# Interminiband absorption in a three-wave and a two-wave model

**Result.** Absorption between the two lowest minibands of a superlattice has inverse square-root peaks at $k=0$ and $k=\pi/d$. For a uniform mass $m$, the oscillator strengths out of miniband 1 obey

$$\sum_{n\neq1} f_{1n}(k)=1-\frac{m}{\hbar^2}\frac{d^2E_1}{dk^2}.$$

The sum is below 1 at the zone centre and above 1 at the zone edge. Two small matrices show all of this in closed form.

## Model and conventions

Take a model InGaAs/InAlAs cascade active region with period $d$ along $z$, one mass $m$ in all layers and the potential $2U\cos(2\pi z/d)$, $U>0$. The assumed parameters are $m=0.05\,m_e$, $d=10$ nm and $U=50$ meV. All numbers below belong to this model.

Let $k$ be the wave number along $z$, $x=kd/\pi$, and

$$E_B=\frac{\hbar^2\pi^2}{2md^2}=75.2\ \text{meV}.$$

The plane waves with wave numbers $(\pi/d)(x+2j)$, $j$ an integer, have kinetic energies $E_B(x+2j)^2$. The potential couples neighbouring $j$ with matrix element $U$. Let $\Pi$ be the diagonal matrix of the numbers $x+2j$, so that the momentum is $p=(\hbar\pi/d)\,\Pi$. The oscillator strength, defined with the mass $m$, is

$$f_{ln}=\frac{2|p_{nl}|^2}{m(E_n-E_l)}=\frac{4E_B|\Pi_{nl}|^2}{E_n-E_l}.$$

## Why a small matrix obeys the sum rule

For any fixed set of plane waves, $dH/dx=2E_B\Pi$ and $d^2H/dx^2=2E_B$ times the unit matrix. Second-order perturbation theory in a small change of $x$ gives, for a nondegenerate level $l$,

$$\frac{d^2E_l}{dx^2}=2E_B-2\sum_{n\ne l}\frac{4E_B^2|\Pi_{nl}|^2}{E_n-E_l}=2E_B\Big(1-\sum_{n\neq l} f_{ln}\Big).$$

Since $(m/\hbar^2)\,d^2E/dk^2=(1/2E_B)\,d^2E/dx^2$, this is the stated rule. Truncating the basis does not spoil it.

We now take the smallest coupled set that is symmetric under reversal of the wave numbers at each zone point: three waves at the centre and two at the edge. These are two truncations of the same Hamiltonian, each used near its own point.

## Zone centre: three waves

At $x=0$ the waves are $j=0,\pm1$. Define $s=\sqrt{1+U^2/(2E_B^2)}$, here 1.10. The even combination of $j=\pm1$ couples to $j=0$ with strength $\sqrt2\,U$, and the odd combination stays alone:

$$E_1=2E_B(1-s),\qquad E_2=4E_B,\qquad E_3=2E_B(1+s).$$

The ground state has weight $(s-1)/(2s)$ in the even combination, and $\Pi$ turns that combination into twice the odd one. Hence

$$f_{12}(0)=\frac{4(s-1)}{s(s+1)},\qquad f_{13}(0)=0,\qquad 1-f_{12}(0)=\frac{s^2-3s+4}{s(s+1)}.$$

The numerator $s^2-3s+4$ has no real root, so it is positive and $f_{12}(0)<1$ for every $U$ in this block. Here $f_{12}(0)=0.181$.

## Zone edge: two waves

Near $x=1$ put $y=x-1$ and keep $j=0,-1$. Then

$$E_{1,2}=E_B(1+y^2)\mp\sqrt{U^2+4E_B^2y^2}.$$

At $y=0$ the two states are the odd and even combinations, $|\Pi_{21}|=1$ and $E_2-E_1=2U$. Therefore

$$f_{12}(\pi/d)=\frac{2E_B}{U}=3.01.$$

This block gives a value above 1 if $U<2E_B$, which the chosen parameters satisfy.

## The two peaks

Let the light be polarised along $z$, the lowest miniband be filled uniformly in $k$, and the next one be empty. The in-plane mass is the same in both minibands, so the in-plane energy cancels in a vertical transition. With $\theta=kd$ and $E_{21}=E_2-E_1$, the absorption strength per period is proportional to

$$A(E)=\int_{-\pi}^{\pi}\frac{d\theta}{2\pi}\,f_{12}\,\delta\big(E-E_{21}(\theta)\big).$$

At both zone points $E_{21}$ is stationary. Write $E_{21}\approx E_c+\tfrac12C(\theta-\theta_c)^2$. The two roots of the delta function then give the leading term

$$A(E)\approx\frac{f_{12}(\theta_c)}{\pi\sqrt{2|C|\,|E-E_c|}},$$

on the side $E>E_c$ if $C>0$ and $E<E_c$ if $C<0$.

**Edge.** Expanding the two-wave energies gives $E_c=2U$ and $C=8E_B^2/(\pi^2U)>0$.

**Centre.** Here $E_c=2E_B(1+s)$. The curvature relation for the two lowest levels, with $f_{21}=-f_{12}$ and $f_{23}=4(s+1)/[s(s-1)]$, gives

$$C=\frac{2E_B}{\pi^2}(2f_{12}-f_{23})=\frac{8E_B}{\pi^2}\,\frac{s^2-6s+1}{s(s^2-1)}.$$

For $U<2E_B$ we have $1<s<\sqrt3$, and $C<0$.

The absorption thus has a lower peak at 100 meV from the zone edge and an upper peak at 317 meV from the zone centre. At equal small distance from its peak energy, the lower one is stronger by the factor 58, the product of the ratio of oscillator strengths and the root of the inverse ratio of curvatures.

## Check against a larger basis

The reference column uses eleven waves at the centre and twelve at the edge. Its sums follow from the curvature of $E_1$ through the sum rule, with the curvature taken as a finite difference of step 0.0005 in $x$.

| Quantity | Small block | Reference |
|---|---|---|
| $E_{21}(0)$ in meV | 317 | 314 |
| $E_{21}(\pi/d)$ in meV | 100 | 99.3 |
| $\sum_n f_{1n}(0)$ | 0.181 | 0.185 |
| $\sum_n f_{1n}(\pi/d)$ | 3.01 | 3.12 |

Each pair agrees to better than a tenth.

## Comparison with the general statement

For tight-binding minibands $E_1=\epsilon_1-\tfrac12\Delta_1\cos kd$ and $E_2=\epsilon_2+\tfrac12\Delta_2\cos kd$, the transition energy is

$$E_{21}=E_0+W\cos kd,\qquad E_0=\epsilon_2-\epsilon_1,\qquad W=\frac{\Delta_1+\Delta_2}{2}.$$

The joint density per period and spin is

$$J(E)=\frac{1}{\pi\sqrt{W^2-(E-E_0)^2}},\qquad |E-E_0|<W.$$

Its peaks lie at $E_0+W$ ($k=0$) and $E_0-W$ ($k=\pi/d$). The small blocks have the same order of peaks and the same inverse square root. The cosine form has $|C|=W$ at both points, whereas the blocks give 1100 meV at the centre and 91.7 meV at the edge.

The sum rule for the cosine miniband reads

$$\sum_{n\neq1} f_{1n}=1-\frac{md^2\Delta_1}{2\hbar^2}\cos kd.$$

It is below 1 at the centre, above 1 at the edge, and averages to 1 over the zone. The average is 1 for any smooth periodic $E_1(k)$, because the integral of $d^2E_1/dk^2$ over one period vanishes.

One more consequence is useful when you fit minibands. Every $f_{1n}$ out of the lowest miniband is nonnegative, so a cosine form requires

$$\Delta_1\le\frac{2\hbar^2}{md^2}=30.5\ \text{meV}.$$

The blocks give $\Delta_1=41.0$ meV and the reference gives 37.3 meV. Both exceed the bound, so the lowest miniband of this model is not a pure cosine. The sum rule still holds for it, since its derivation used a uniform mass and a nondegenerate level but no particular shape of the miniband.

The cosine curve falls below zero near the zone centre, which a sum of nonnegative oscillator strengths cannot do, while the eleven-wave curve stays positive and rises more steeply towards the zone edge. Plotted is $\sum_{n\neq1}f_{1n}$ from the sum rule against $kd/\pi$, for eleven waves and for a cosine miniband of the same width $\Delta_1=37.3$ meV, with $m=0.05\,m_e$, $d=10$ nm and $U=50$ meV held fixed. Both curves start below 1 at the centre and end above 1 at the edge.

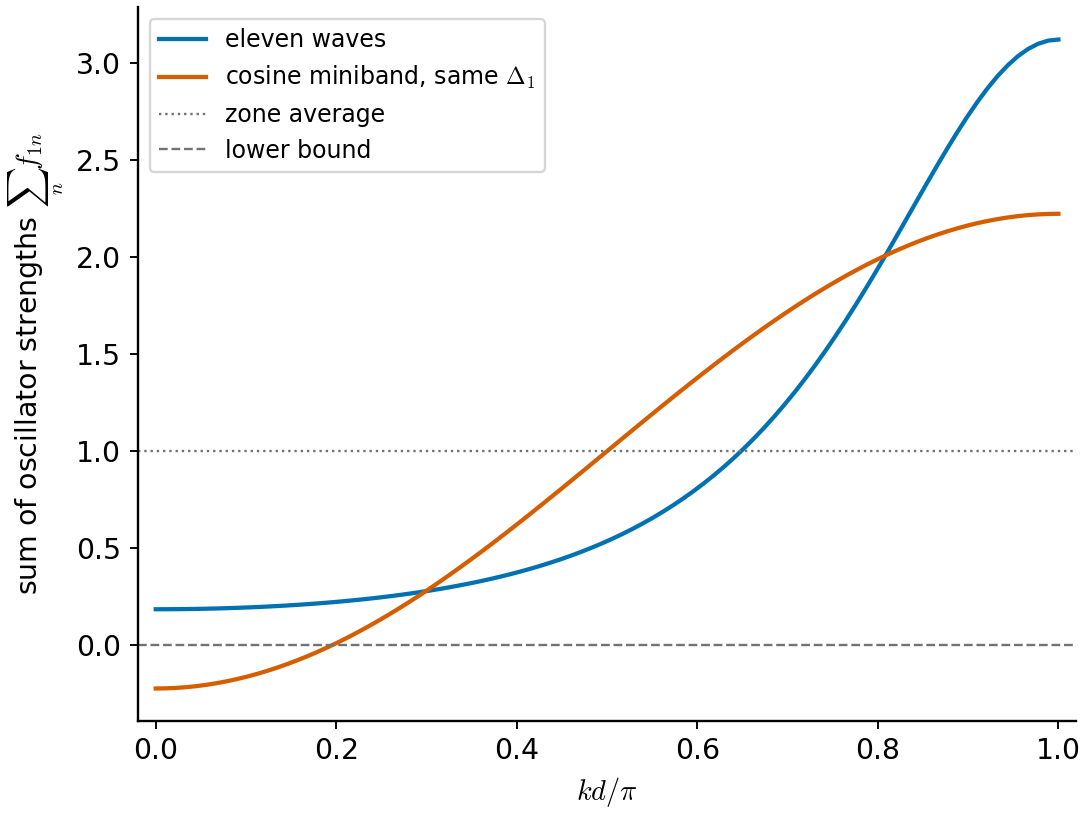

